# Inverse permittivity and the dead layer in a three-cell capacitor

**Claim.** In a planar capacitor the response of the field to the displacement field defines a local inverse permittivity. Its integral gives the inverse capacitance, whatever kernel smooths the profile. I test this on three cells of a model Pt/SrTiO$_3$/Pt stack.

## The general statement

The normal is $z$, and the voltage $V=\int E\,dz$ is the potential of the left electrode minus that of the right one. I count every charge, including the electrodes' screening charge, in the polarisation $P$. Then $D=\varepsilon_0E+P$ has no sources and is uniform in $z$. With $\varepsilon(z)$ a relative permittivity,

$$\frac{1}{\varepsilon(z)}=\varepsilon_0\frac{dE(z)}{dD}=1-\frac{dP(z)}{dD}.$$

Deep in the metal $E=0$ for every $D$, so $1/\varepsilon=0$ and $dP=dD$. The charge per area passed through the leads is therefore $d\sigma=dD$, and

$$\frac{A}{C}=\frac{dV}{dD}=\int\frac{dz}{\varepsilon_0\,\varepsilon(z)}.$$

Smoothing replaces $1/\varepsilon$ by its convolution with a kernel $w$, where $\int w\,dz=1$. Exchanging the two integrations leaves the total unchanged, provided the $z$-range contains the whole smoothed response.

For two equal interfaces and nominal thickness $t$, I define the interfacial capacitance per area $c_i$ and the length $\lambda_{\rm eff}$ by

$$\frac{A}{C}=\frac{t}{\varepsilon_0\varepsilon_b}+\frac{2}{c_i},\qquad c_i=\frac{\varepsilon_0}{\lambda_{\rm eff}}.$$

If added cells respond as bulk and leave the interfaces unchanged, $c_i$ does not depend on $t$.

## The model

I take $N$ cells of fixed thickness $a$, so $t=Na$ and the slab fills $0<z<Na$. Each cell has

- a fixed sheet of charge density $-s/2$ on each of its two faces;
- a mobile sheet of density $+s$ at its centre, displaced by $u_j$ against a spring of stiffness $K_j$ per area.

The electrode charges $\pm D$ sit on sheets a distance $\lambda$ outside the slab faces, with no field beyond them.

Each cell is neutral, so the field in it is $D/\varepsilon_0-s/(2\varepsilon_0)$ to the left of the mobile sheet and $D/\varepsilon_0+s/(2\varepsilon_0)$ to the right. At fixed $D$ the energy per area of one cell is

$$W=\frac{\varepsilon_0}{2}\left[\left(\frac{D-s/2}{\varepsilon_0}\right)^2\left(\frac a2+u\right)+\left(\frac{D+s/2}{\varepsilon_0}\right)^2\left(\frac a2-u\right)\right]+\frac{K u^2}{2}.$$

Its derivative is $Ku-sD/\varepsilon_0$. Hence, as long as the sheets do not cross ($|u_j|<a/2$),

$$u_j=\frac{sD}{\varepsilon_0K_j},\qquad g_j\equiv\frac{s}{a}\frac{du_j}{dD}=\frac{s^2}{\varepsilon_0aK_j}.$$

The voltage across a cell is $(Da-su_j)/\varepsilon_0$. A bulk cell therefore has $1/\varepsilon_b=1-g_b$.

I let the first and last cells be stiffer than bulk, $K_s=rK_b$, so $g_s=g_b/r$. Adding up the cells and the two electrode gaps gives

$$\frac{\varepsilon_0A}{C}=Na+2\lambda-a\left[2g_s+(N-2)g_b\right]=\frac{Na}{\varepsilon_b}+2\lambda_{\rm eff},$$

$$\lambda_{\rm eff}=\lambda+a(g_b-g_s)=\lambda+a\left(1-\frac1{\varepsilon_b}\right)\left(1-\frac1r\right).$$

This is the general form with no remainder for $N\ge3$. I choose $N=3$ as the smallest case with two interface cells and a bulk cell between them.

## Numbers

From compiled room-temperature values for SrTiO$_3$ I take $a=$ 3.905 Å (Zhang 2017) and $\varepsilon_b=$ 310 (Hong 2013). The interface parameters are assumed: $\lambda=$ 0.2 Å and $r=$ 1.1. What follows from them belongs to the model, not to a measured Pt contact.

I find $\lambda_{\rm eff}=$ 0.554 Å and $c_i=$ 0.160 F/m². The stiffer cell has $1/(1-g_s)=$ 10.7, far below the bulk permittivity. The reason is that $1-g_b$ is a small difference, which a modest change of stiffness overwhelms.

| $N$ | $t$ (nm) | $\varepsilon_0A/C$ (Å) | $C/A$ (F/m²) | interface share of $A/C$ (%) |
|---|---|---|---|---|
| 3 | 1.17 | 1.15 | 0.0773 | 96.7 |
| 100 | 39.0 | 2.37 | 0.0374 | 46.8 |

Without the interface term the three-cell film would have 2.34 F/m². The bulk and interface terms are equal at $t=2\varepsilon_b\lambda_{\rm eff}=$ 34.3 nm.

The full capacitance per area is compared with what the bulk term alone and the two interfaces alone would give, as a function of $t=Na$ drawn as continuous, with $\varepsilon_b=$ 310, $\lambda=$ 0.2 Å and $r=$ 1.1 held fixed. Thin films stay close to the interface limit $c_i/2$, however large the bulk term alone would make their capacitance, and thick films approach the bulk line. Where the two limits cross, the full capacitance is half of either.

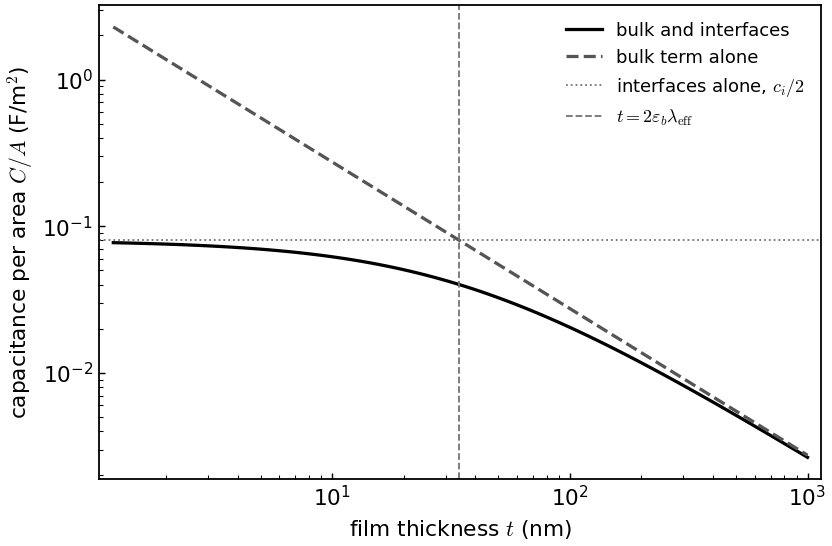

As a check at finite charge, I assume $s/D=$ 20 and integrate the piecewise field directly, with the sheets in their displaced positions. This gives $\varepsilon_0V/D=$ 1.15 Å, in agreement with the first row.

## What smoothing changes

At $D=0$ the unsmoothed response is

$$\frac{1}{\varepsilon(z)}=\Theta(z)-a\sum_j g_j\,\delta(z-z_j),\qquad z_j=\left(j-\tfrac12\right)a,$$

where $\Theta=1$ between the electrode sheets and zero outside. The delta functions arise because moving a sheet changes the field just where it moves.

First I smooth with a box of width $a$. Going inward from the left electrode, I get

- $\tfrac12+(z+\lambda)/a$ for $-a/2-\lambda<z<0$;
- $\tfrac12+(z+\lambda)/a-g_s$ for $0<z<a/2-\lambda$;
- $1-g_s$ for $a/2-\lambda<z<a$;
- $1-g_b=1/\varepsilon_b$ for $a<z<2a$.

The right side is the mirror image. The middle cell shows the bulk value over its full width. The first three pieces integrate to $a+\lambda-ag_s=a/\varepsilon_b+\lambda_{\rm eff}$, which is one cell of bulk plus one interface.

Next I use a Gaussian with an assumed standard deviation of 0.4 $a$:

| $z/a$ | $1/\varepsilon$, box | $1/\varepsilon$, Gaussian |
|---|---|---|
| −1/4 | 0.301 | 0.154 |
| 1/4 | −0.105 | 0.0233 |
| 3/4 | 0.0938 | 0.0625 |
| 3/2 | 0.00323 | −0.0737 |
| integral over $z$ (Å) | 1.15 | 1.15 |

The profiles differ point by point. The box profile is negative at $z=a/4$, and the Gaussian one is negative even at the centre of the film. Both integrals nevertheless equal $\varepsilon_0A/C$. A negative local value is therefore compatible with a positive capacitance, and a single point of the profile does not fix $c_i$.

## Reading the dead layer

Each interface acts as a vacuum gap of thickness $\lambda_{\rm eff}$ in series with the film. The same inverse capacitance would come from an extra thickness $\varepsilon_b\lambda_{\rm eff}=$ 17.2 nm of bulk SrTiO$_3$. This is an equivalent thickness: in the model the altered dielectric is one cell thick at each interface.

The split also depends on the convention for $t$. If I move each nominal face outward by $\delta$, the total stays fixed, so $\lambda_{\rm eff}$ falls by $\delta/\varepsilon_b$. For $\delta=a/2$ that is 0.00630 Å. I therefore quote $c_i$ together with $t=Na$.

The model agrees with the general statement at each step: uniform $D$ gives the profile, its kernel-independent integral gives $A/C$, and subtracting $t/(\varepsilon_0\varepsilon_b)$ leaves $2/c_i$.